# Toughness and residual stress of an oxide buffer from its cracking radius

A stainless steel foil carrying a silicon dioxide buffer is bent with the buffer on the convex side. At a critical radius, a crack that spans the thickness of the buffer starts to run along the foil and leaves a channel behind it. From this radius, given for five buffer thicknesses, you are to infer the toughness $\Gamma$ of the film and its residual stress $\sigma_r$, each with its uncertainty. Answer each question before you read past it.

## The model and the data

The stack is treated as a model system with four premises.

1. The film, of thickness $h$, and the foil, of thickness $H$, are isotropic, linearly elastic and firmly bonded. They share one Young's modulus $E$ and one Poisson ratio $\nu$, so there is no elastic mismatch. The plane-strain modulus $Y=E/(1-\nu^2)$ has the assumed value 100 GPa.
2. The film is thin, $h\ll H$. Its stress is taken as uniform through its thickness, and the stack acts on a crack as a half-space.
3. The foil is bent into a cylinder, with no strain added along the cylinder axis. Tension counts as positive. The residual stress $\sigma_r$ is the film stress when the foil is held flat.
4. A crack much longer than $h$ is present, parallel to the axis and far from edges and other cracks. It reaches from the surface to the interface and does not enter the foil. It advances slowly once the energy released per unit crack area reaches $\Gamma$, the area being counted once for the two faces.

Both $\Gamma$ and $\sigma_r$ are taken to be independent of $h$. The values inferred for them rest on these premises and on the assumed $Y$, so they belong to the model and not to a real oxide.

The following data are made for the exercise. The foil thickness is $H=$ 100 µm, and $R_i$ is the radius of the neutral plane at which the channel starts to run.

| Specimen $i$ | $h_i$ (µm) | $R_i$ (mm) |
|---|---|---|
| 1 | 0.40 | 6.9 |
| 2 | 0.60 | 8.4 |
| 3 | 1.00 | 10.0 |
| 4 | 1.50 | 12.2 |
| 5 | 2.50 | 14.3 |

Each radius has a relative standard uncertainty $u_R=$ 2 % and each film thickness $u_h=$ 3 %, rounding included. These ten errors are independent. The single value of $H$, shared by all specimens, has its own independent relative uncertainty $u_H=$ 2 %.

## Step 1. The energy that drives a channel

> **Predict.** The stress field at the moving front is three-dimensional. Do you need it to find the energy released?

You do not. In steady advance the front keeps its shape and carries its field along with it. An advance by $d\ell$ therefore amounts to removing a slice of length $d\ell$ of uncracked material far ahead and adding a slice of cracked material far behind. The energy released is the difference between these two slices, and that is a problem in plane strain.

To find the difference, let a straight edge crack grow in the slice from depth $a=0$ to $a=h$. By superposition, its stress intensity factor is that of a crack whose faces are loaded by the stress $\sigma>0$ of the uncracked film. The edge-crack solution for a homogeneous isotropic half-space under uniform face loading is

$$K=\kappa\,\sigma\sqrt{\pi a},$$

with the surface factor in its Wiener–Hopf form

$$\kappa=\exp\left[-\frac1\pi\int_0^\infty \ln\left(1-\frac{t^2}{\sinh^2(\pi t/2)}\right)\frac{dt}{1+t^2}\right].$$

The integral gives $\kappa=$ 1.1215. Irwin's relation for plane strain turns $K$ into the energy released per unit area of deepening:

$$\mathcal G(a)=\frac{K^2}{Y}=\frac{\pi\kappa^2\sigma^2a}{Y}.$$

> **Predict.** Should $\Gamma$ be compared with $\mathcal G(h)$, or with something smaller?

The slice releases the energy $d\ell\int_0^h\mathcal G\,da$ while the crack area grows by $h\,d\ell$. The channel is thus driven by the depth average of $\mathcal G$. Since $\mathcal G$ is proportional to $a$, this average is half of $\mathcal G(h)$:

$$\mathcal G_{ss}=\frac1h\int_0^h\mathcal G(a)\,da=Z\,\frac{\sigma^2h}{Y},\qquad Z=\frac{\pi}{2}\kappa^2. \tag{1}$$

Numerically, $Z=$ 1.976. Define the tensile strain of the film as $\varepsilon=\sigma/Y$ and set $\mathcal G_{ss}=\Gamma$. Steady channelling starts at

$$\varepsilon_c=\sqrt{\frac{\Gamma}{ZYh}}. \tag{2}$$

A film four times as thick channels at half the strain.

## Step 2. From radius to strain

Because film and foil have the same elastic constants, the neutral plane of bending lies at half the total thickness $H+h$. The mid-plane of the film is a distance $(H+h)/2-h/2=H/2$ above it, so bending adds to the film the strain

$$e=\frac{H}{2R}.$$

With no strain added along the axis, Hooke's law gives the added stress $Ye$. The total stress is $\sigma=\sigma_r+Ye$, and at the onset of channelling equation (2) becomes

$$e=\sqrt{\frac{\Gamma}{ZYh}}-\frac{\sigma_r}{Y}. \tag{3}$$

> **Predict.** Suppose you ignore the residual stress and calculate an apparent toughness $\Gamma_{\rm app}=ZYhe^2$ from each specimen. How does it vary with $h$ if the film is in compression?

Inserting equation (3) gives

$$\Gamma_{\rm app}=\Gamma\left(1-\sigma_r\sqrt{\frac{Zh}{Y\Gamma}}\right)^2.$$

For $\sigma_r=0$ this is constant. For $\sigma_r<0$ it exceeds $\Gamma$ and rises with $h$, because the bending spent on cancelling the compression is a larger share of the total in a thicker film. The data give 4.1 J/m² for the thinnest film and 6.0 J/m² for the thickest. Expect the fit to return a compressive stress.

## Step 3. The inversion

> **Predict.** Against which variable is $e$ a straight line, and which unknown sets its slope?

Choose a reference thickness $h_0=$ 1 µm and put $x=\sqrt{h_0/h}$. Equation (3) then reads $e=Ax+B$, and the unknowns follow from slope and intercept:

$$\Gamma=ZYh_0A^2,\qquad \sigma_r=-YB. \tag{4}$$

We estimate $A$ and $B$ by unweighted least squares, minimising $\sum_i(e_i-Ax_i-B)^2$ over the $n=5$ specimens. Setting the derivative with respect to $B$ to zero gives $B=\bar e-A\bar x$, where a bar denotes the mean. Putting this into the condition on $A$ gives both estimates as weighted sums of the strains:

$$A=\sum_i\alpha_ie_i,\qquad B=\sum_i\beta_ie_i,$$

$$\alpha_i=\frac{x_i-\bar x}{S},\qquad \beta_i=\frac1n-\bar x\,\alpha_i,\qquad S=\sum_i(x_i-\bar x)^2.$$

Here $\bar x=$ 1.064 and $S=$ 0.571.

| $i$ | $x_i$ | $e_i$ (%) | $\alpha_i$ | $\beta_i$ |
|---|---|---|---|---|
| 1 | 1.581 | 0.725 | 0.906 | -0.764 |
| 2 | 1.291 | 0.595 | 0.397 | -0.223 |
| 3 | 1.000 | 0.500 | -0.113 | 0.320 |
| 4 | 0.816 | 0.410 | -0.434 | 0.662 |
| 5 | 0.632 | 0.350 | -0.757 | 1.005 |

The sums give $A=$ 0.394 % and $B=$ 0.096 %. By equation (4), the toughness is $\Gamma=$ 3.07 J/m² and the residual stress is $\sigma_r=$ -96 MPa, compressive as predicted.

The bending strain $e$ at the onset of channelling is plotted against $x=\sqrt{h_0/h}$ for the five specimens, with $H=$ 100 µm and $h_0=$ 1 µm. The fitted line lies above the line $e=Ax$ of a film with the same toughness and no residual stress by the constant $B$, the bending spent on cancelling the compression. This intercept is reached only by extrapolating to $x=0$, well beyond the thickest film at $x=$ 0.632.

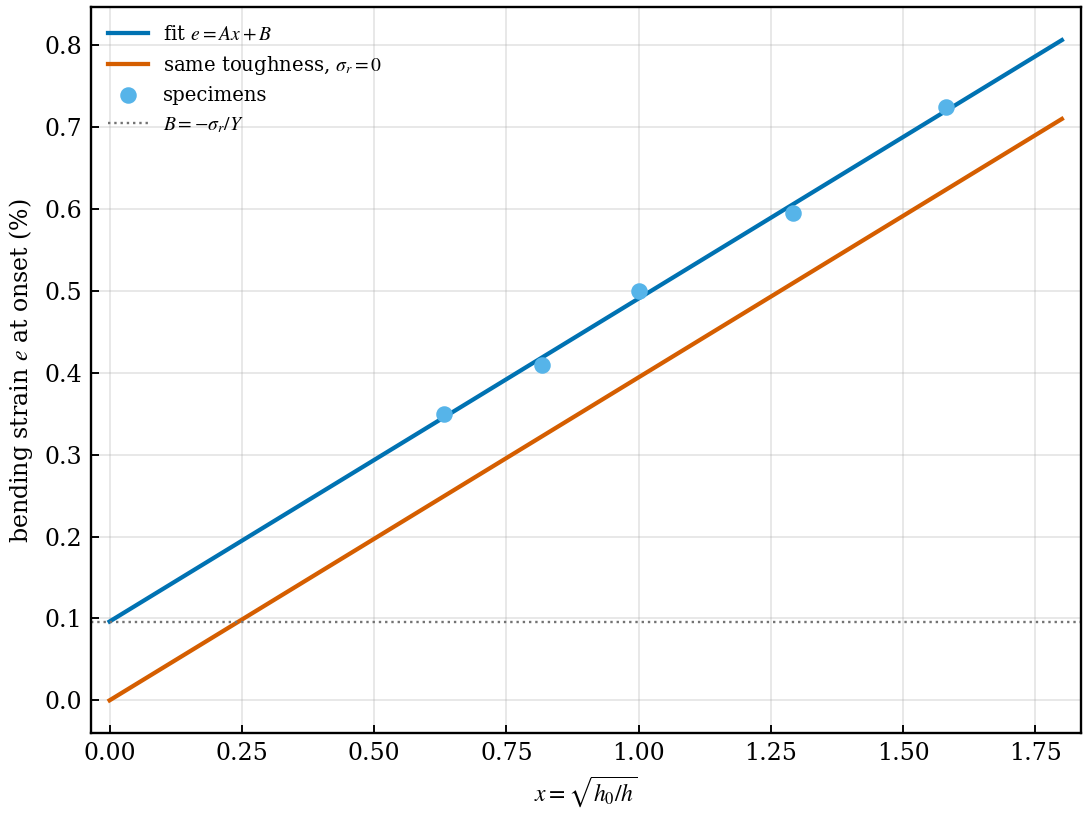

## Step 4. How independent errors carry through

> **Predict.** One radius is recorded too large. On another specimen the film thickness is recorded too large. On which side of the true line does each point fall?

Work to first order in the errors. From the definitions of $e$ and $x$,

$$\delta e_i=-e_i\frac{\delta R_i}{R_i},\qquad \delta x_i=-\frac{x_i}{2}\frac{\delta h_i}{h_i}.$$

The vertical displacement of a point from the true line is therefore

$$\eta_i=\delta e_i-A\,\delta x_i=-e_i\frac{\delta R_i}{R_i}+\frac{Ax_i}{2}\frac{\delta h_i}{h_i}.$$

The overstated radius puts its point below the line, and the overstated thickness puts its point above it. The two errors are independent, so the variance of $\eta_i$ is

$$s_i^2=e_i^2u_R^2+\tfrac14A^2x_i^2u_h^2.$$

The weights satisfy $\sum\alpha_i=0$, $\sum\alpha_ix_i=1$, $\sum\beta_i=1$ and $\sum\beta_ix_i=0$. Points on the true line thus return the true slope and intercept, and the displacements add $\delta A=\sum\alpha_i\eta_i$ and $\delta B=\sum\beta_i\eta_i$. Squaring, multiplying and averaging over the independent $\eta_i$ gives the variances and the covariance:

$$s_A^2=\sum_i\alpha_i^2s_i^2,\qquad s_B^2=\sum_i\beta_i^2s_i^2,\qquad C=\sum_i\alpha_i\beta_is_i^2. \tag{5}$$

> **Predict.** Which specimen contributes most to the variance of the slope?

The thinnest film has both the largest $|\alpha_i|$ and the largest $s_i$, so it contributes most.

| $i$ | $s_i$ (% strain) | Residual $e_i-Ax_i-B$ (% strain) | Share of $s_A^2$ (%) |
|---|---|---|---|
| 1 | 0.0172 | 0.0049 | 73.9 |
| 2 | 0.0141 | -0.0101 | 9.6 |
| 3 | 0.0116 | 0.0094 | 0.5 |
| 4 | 0.0095 | -0.0084 | 5.2 |
| 5 | 0.0079 | 0.0040 | 10.9 |

Every residual is smaller in magnitude than its $s_i$, so the line describes the data within their stated errors. Differentiating equation (4) gives

$$\frac{s_\Gamma}{\Gamma}=2\,\frac{s_A}{A},\qquad s_\sigma=Ys_B.$$

The slope has a relative uncertainty of 4.6 %, which the square doubles to 9.2 % for the toughness. The residual stress is uncertain by 17 MPa. It lies more than five standard uncertainties below zero.

> **Predict.** If noise makes the inferred toughness too high, does the inferred stress tend to be too compressive or too tensile?

Take first the case in which all $s_i$ equal one value $s$. Since $\sum\alpha_i^2=1/S$, equation (5) reduces to

$$s_A^2=\frac{s^2}{S},\qquad C=-\frac{\bar x\,s^2}{S}.$$

The covariance is negative: all points lie at positive $x$, so a line tilted too steeply meets the axis $x=0$ too low. These expressions also diverge as $S\to0$. Specimens of a single thickness fix the sum $Ax+B$ and cannot separate toughness from stress.

With the unequal $s_i$ of the table, the correlation coefficient $C/(s_As_B)$ is −0.96. Because $\sigma_r=-YB$, the errors of $\Gamma$ and $\sigma_r$ have the opposite correlation, 0.96. A toughness that is too high goes with a stress that is too tensile: a tougher film with less compression to protect it cracks at nearly the same radii.

## Step 5. Errors shared by all specimens

> **Predict.** Would the residuals reveal a wrong foil thickness or a wrong modulus?

Multiply the recorded $H$ by a factor $p$, all radii by $q$ and all film thicknesses by $w$. Every $e_i$ is multiplied by $p/q$ and every $x_i$ by $1/\sqrt w$. The fit then returns $A\sqrt w\,p/q$ and $Bp/q$, and each residual keeps its ratio to $e_i$. Neither $Y$ nor $Z$ enters the fit at all. The quality of the fit therefore reveals none of these errors.

If the adopted $Y$ and $Z$ are also multiplied by $y$ and $z$, equation (4) gives

$$\Gamma\to\Gamma\,zyw\,\frac{p^2}{q^2},\qquad \sigma_r\to\sigma_r\,y\,\frac pq.$$

The bending data determine the combinations $\Gamma/(ZY)$ and $\sigma_r/Y$. Turning them into a toughness and a stress takes the assumed modulus and, for the toughness, the value of $Z$ derived for equal elastic constants.

The shared error in $H$ adds a relative uncertainty $2u_H$ to $\Gamma$ and $u_H$ to $\sigma_r$, and more specimens on the same foil do not reduce it. Adding these in quadrature to the results of Step 4, at fixed $Y$ and $Z$, gives the solution of the inverse problem:

**$\Gamma=$ (3.1 ± 0.3) J/m² and $\sigma_r=$ (-96 ± 17) MPa.**

## Step 6. Using the inferred parameters

A new buffer of thickness $h_*=$ 0.8 µm, taken as known without error, is placed on the same foil.

> **Predict.** Is its cracking radius as uncertain as the slope from which it is calculated?

With $x_*=\sqrt{h_0/h_*}$, equation (2) gives the critical film strain $\varepsilon_c=Ax_*=$ 0.441 %. Bending must also cancel the residual compression, so the applied strain is $e_*=Ax_*+B=$ 0.537 %. The critical radius is $R_*=H/(2e_*)=$ 9.3 mm.

The error of $e_*$ is $x_*\,\delta A+\delta B$, and its variance is

$$s_*^2=x_*^2s_A^2+s_B^2+2x_*C.$$

The negative covariance cancels most of the first two terms. The relative uncertainty of the radius, $s_*/e_*$, is 1.1 %, smaller than that of the slope. Treating toughness and stress as independent would drop the last term and give 5.0 %.

The shared error in $H$ cancels here, since it multiplies both $H$ and $e_*$ by $p$. The values of $Y$ and $Z$ cancel as well, since $R_*$ is calculated from $A$ and $B$ directly. Within the model, a long channel in the new buffer stays at rest for bending radii above (9.3 ± 0.1) mm.